# Diffusive bird's-beak length at a gate edge

## Statement

Let an oxide of thickness $d$ lie between silicon at $z=0$ and a gate electrode at $z=d$. The gate covers $y>0$, and the oxide is cut flush with the gate edge at $y=0$, where it meets dry O$_2$. Far from the edge, the oxidant concentration under the gate decays as

$$C(y,z)\propto e^{-y/l}\cos\frac{d-z}{l},\qquad \frac1l\tan\frac dl=\frac kD,\qquad 0<\frac dl<\frac{\pi}{2}. \tag{1}$$

Here $D$ is the diffusivity of O$_2$ in the oxide, and $k$ is the reaction coefficient at the silicon face, where the consumed flux is $kC$. With $A=2D/k$ the limits are

$$l\to\sqrt{\frac{Dd}{k}}=\sqrt{\frac{Ad}{2}}\quad(d\ll A),\qquad l\to\frac{2d}{\pi}\quad(d\gg A). \tag{2}$$

A simple model with both regimes has two concentrations, one at each face of the oxide. With $\beta=kd/D=2d/A$, its decay length $l_1$ is

$$\frac{d^2}{l_1^2}=2+\beta-\sqrt{\beta^2+4}. \tag{3}$$

It has the same thin-oxide limit as (2). Its thick-oxide limit is $l_1\to d/\sqrt2$, which is also proportional to $d$ but has a different coefficient.

## Premises and conventions

- The gate is impermeable and does not react. It is long enough to be treated as extending to $y\to\infty$, where $C\to0$.
- The structure is uniform along the gate width, and $D$ and $k$ are constants.
- Diffusion is steady and the faces are held flat at spacing $d$. The result therefore describes the start of the reoxidation.
- The cut edge is held at $C=C^*$. The Deal–Grove length is $A=2D(1/k+1/h)$, with $h$ the gas-transfer coefficient; here $h\to\infty$, so $A=2D/k$.
- The local oxide growth rate is $v(y)=kC(y,0)/N_{\rm ox}$, where $N_{\rm ox}$ is the number of O$_2$ molecules taken up per unit volume of oxide formed. The beak length is the decay length of $v$ far from the edge.

## The two-concentration model

Divide the oxide into two layers of thickness $d/2$. Assign the lower layer the concentration $C_0(y)$ at the silicon face, and the upper layer the concentration $C_1(y)$ at the gate face. The flux from the upper to the lower layer is $D(C_1-C_0)/d$. Conservation of oxidant in each layer gives

$$\frac d2 D\,C_0''=kC_0+\frac Dd(C_0-C_1),\qquad \frac d2 D\,C_1''=\frac Dd(C_1-C_0). \tag{4}$$

Primes denote derivatives with respect to $y$.

**Solution.** Insert $C_0,C_1\propto e^{-y/\lambda}$ and set $m=d^2/(2\lambda^2)$. Then

$$\begin{pmatrix}1+\beta&-1\\-1&1\end{pmatrix}\begin{pmatrix}C_0\\C_1\end{pmatrix}=m\begin{pmatrix}C_0\\C_1\end{pmatrix}.$$

The determinant condition is $(1+\beta-m)(1-m)=1$. With $m=1-\gamma$ it becomes $\gamma^2+\beta\gamma-1=0$. The positive root is

$$\gamma=\frac{\sqrt{\beta^2+4}-\beta}{2},$$

and the other root is $-1/\gamma$, because the product of the roots is $-1$. The two decay lengths follow:

$$l_1=\frac{d}{\sqrt{2(1-\gamma)}},\qquad l_2=\frac{d}{\sqrt{2(1+1/\gamma)}}. \tag{5}$$

Since $0<\gamma<1$ for $\beta>0$, $l_1$ is the longer one. Inserting $\gamma$ into its expression gives (3).

The slow mode has $(C_0,C_1)\propto(\gamma,1)$, and the fast mode has $(1,-\gamma)$. The edge condition $C_0(0)=C_1(0)=C^*$ fixes their amplitudes, so the growth rate is

$$\frac{v(y)}{v(0)}=\frac{C_0(y)}{C^*}=\frac{\gamma(1+\gamma)e^{-y/l_1}+(1-\gamma)e^{-y/l_2}}{1+\gamma^2}. \tag{6}$$

The second term decays faster, so $l_1$ is the beak length of the model.

**Limits.** For small $\beta$, expansion of (3) gives $d^2/l_1^2=\beta-\beta^2/4+\dots$, hence

$$l_1=\sqrt{\frac{Dd}{k}}\left(1+\frac{\beta}{8}+\dots\right).$$

For $\beta\to\infty$, $\sqrt{\beta^2+4}-\beta\to0$, so $d^2/l_1^2\to2$.

## Proof of the general statement

In the continuous oxide, steady diffusion obeys $\partial_y^2C+\partial_z^2C=0$. The boundary conditions are $\partial_zC=0$ at the gate and $D\,\partial_zC=kC$ at the silicon. The function in (1) satisfies Laplace's equation and the gate condition. At $z=0$,

$$\frac{\partial_zC}{C}=\frac1l\tan\frac dl,$$

so the silicon condition gives the equation for $l$. With $x=d/l$ it reads

$$x\tan x=\beta. \tag{7}$$

On $0<x<\pi/2$ the left side rises continuously from zero to infinity, so there is one root in this interval. Every other positive root is larger than $\pi$, because $\tan x$ must be positive. The root in (1) therefore gives the longest decay length.

When $\beta\to0$, $x\to0$ and $\tan x/x\to1$, so $x^2/\beta\to1$. When $\beta\to\infty$, $x\to\pi/2$. These are the two limits in (2).

Both limiting formulas are lower bounds on $l$. From $\tan x>x$ it follows that $x^2<\beta$, hence $l>\sqrt{Dd/k}$. From $x<\pi/2$ it follows that $l>2d/\pi$.

The next term for thin oxide comes from $x\tan x=x^2+x^4/3+\dots$, which gives $x^2=\beta-\beta^2/3+\dots$ and

$$l=\sqrt{\frac{Dd}{k}}\left(1+\frac{\beta}{6}+\dots\right).$$

The two-concentration model thus has the correct leading term and replaces the correction $\beta/6$ by $\beta/8$.

## From two concentrations to the continuum

Use $N+1$ concentrations at spacing $a=d/N$. The two face layers have thickness $a/2$, and the inner layers have thickness $a$. Number the concentrations from $j=0$ at the silicon to $j=N$ at the gate. For a decay $e^{-y/l_N}$, where $l_N$ denotes the longest decay length, the inner layers obey

$$\frac{a^2}{l_N^2}C_j=2C_j-C_{j-1}-C_{j+1}.$$

The form $C_j=\cos[(N-j)\theta]$ solves these equations and the gate-layer equation if $a/l_N=2\sin(\theta/2)$. The silicon-layer equation is

$$\frac{a^2}{2l_N^2}C_0=\frac{ka}{D}C_0+C_0-C_1.$$

Since $C_1=\cos N\theta\cos\theta+\sin N\theta\sin\theta$, it reduces to

$$N\sin\theta\,\tan N\theta=\beta,\qquad \frac{d}{l_N}=2N\sin\frac\theta2. \tag{8}$$

The root with $0<N\theta<\pi/2$ makes all $C_j$ positive. By the Perron–Frobenius theorem, applied to the connected chain of layers with positive exchange coefficients, this mode has the longest decay length.

For $N=1$, (8) gives $\sin\theta\tan\theta=\beta$. With $\gamma=\cos\theta$ this is $\gamma^2+\beta\gamma-1=0$, the equation of the two-concentration model. For $N\to\infty$ at fixed $x=N\theta$, $N\sin\theta\to x$ and $2N\sin(\theta/2)\to x$, so (8) becomes (7). The two-concentration model and the general statement are the two ends of one family.

## Numbers for a 5 nm gate oxide

Take $d=$ 5 nm and an assumed $A=$ 150 nm for the model oxide in dry O$_2$. Then $\beta=$ 0.0667, and (5) gives $\gamma=$ 0.9672, $l_1=$ 19.53 nm and $l_2=$ 2.48 nm. The slow mode supplies a fraction 0.983 of the growth rate at the edge. At 20 nm under the gate, (6) gives a growth rate of 0.353 times its edge value.

The root of (7) gives $l=$ 19.58 nm. The thin-oxide formula gives 19.36 nm, and the continuum value exceeds it by 1.1 percent.

The next table keeps the same $A$ and adds three chosen thicknesses to span both regimes. All lengths are in nm.

| $d$ | $\beta$ | $l_1$, two concentrations | $l$, continuum | $\sqrt{Ad/2}$ | $2d/\pi$ |
|---:|---:|---:|---:|---:|---:|
| 5 | 0.0667 | 19.53 | 19.58 | 19.36 | 3.183 |
| 50 | 0.667 | 66.91 | 67.93 | 61.24 | 31.83 |
| 500 | 6.67 | 382.8 | 365.4 | 193.6 | 318.3 |
| 5000 | 66.7 | 3562 | 3231 | 612.4 | 3183 |

In the first two rows the model length is shorter than the continuum length, in line with $\beta/8<\beta/6$. In the last two rows it is longer, in line with $1/\sqrt2>2/\pi$. In the limit $\beta\to\infty$ the ratio $l_1/l$ is $\pi/(2\sqrt2)=$ 1.111.

More layers close the gap. For $d=$ 50 nm, the lengths from (8) are 66.906 nm for $N=1$, 67.829 nm for $N=3$ and 67.932 nm for $N=20$, against 67.934 nm in the continuum.

Oxide thickness $d$ is varied from 5 to 5000 nm in the plot of $l$, $l_1$ and the two limits in (2), with $A$ fixed at 150 nm. The continuum length stays above both limits and passes from one to the other around their crossing at $d=\pi^2A/8=$ 185 nm. The two-concentration length follows it closely for thin oxide and lies slightly above it for thick oxide.

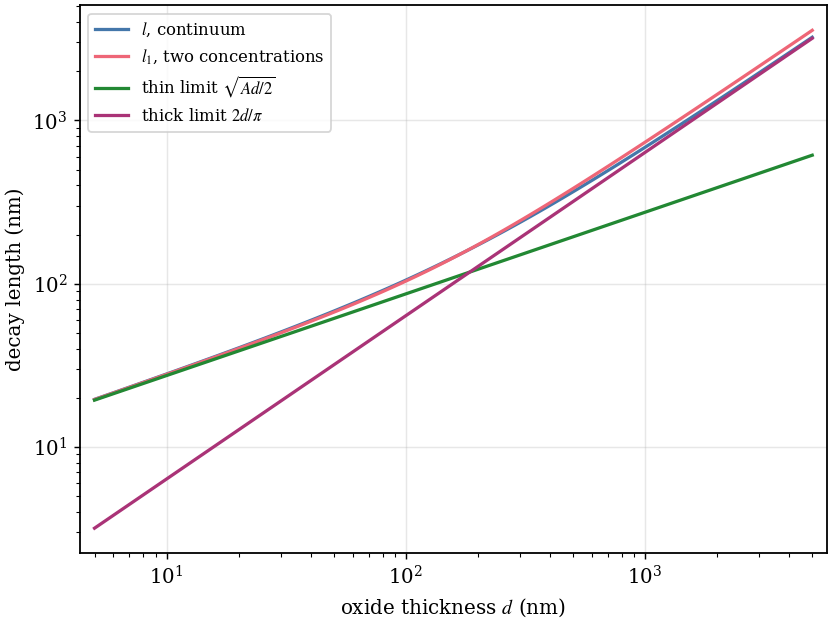

## Consequence for a gate that also oxidises

Now let the lower face of the gate consume oxidant with the same coefficient $k$, with the other premises unchanged. The slowest mode is symmetric about the midplane $z=d/2$, where $\partial_zC=0$. Each half of the oxide is then the original problem with thickness $d/2$:

$$\frac1l\tan\frac{d}{2l}=\frac kD,\qquad l\to\sqrt{\frac{Dd}{2k}}=\frac{\sqrt{Ad}}{2}\quad(d\ll A).$$

For the 5 nm oxide and the same assumed $A$, the length falls from 19.58 nm to 13.77 nm. In the thin limit the second reacting face shortens the beak by a factor $\sqrt2$; in the thick limit, $l\to d/\pi$, it shortens the beak by a factor 2.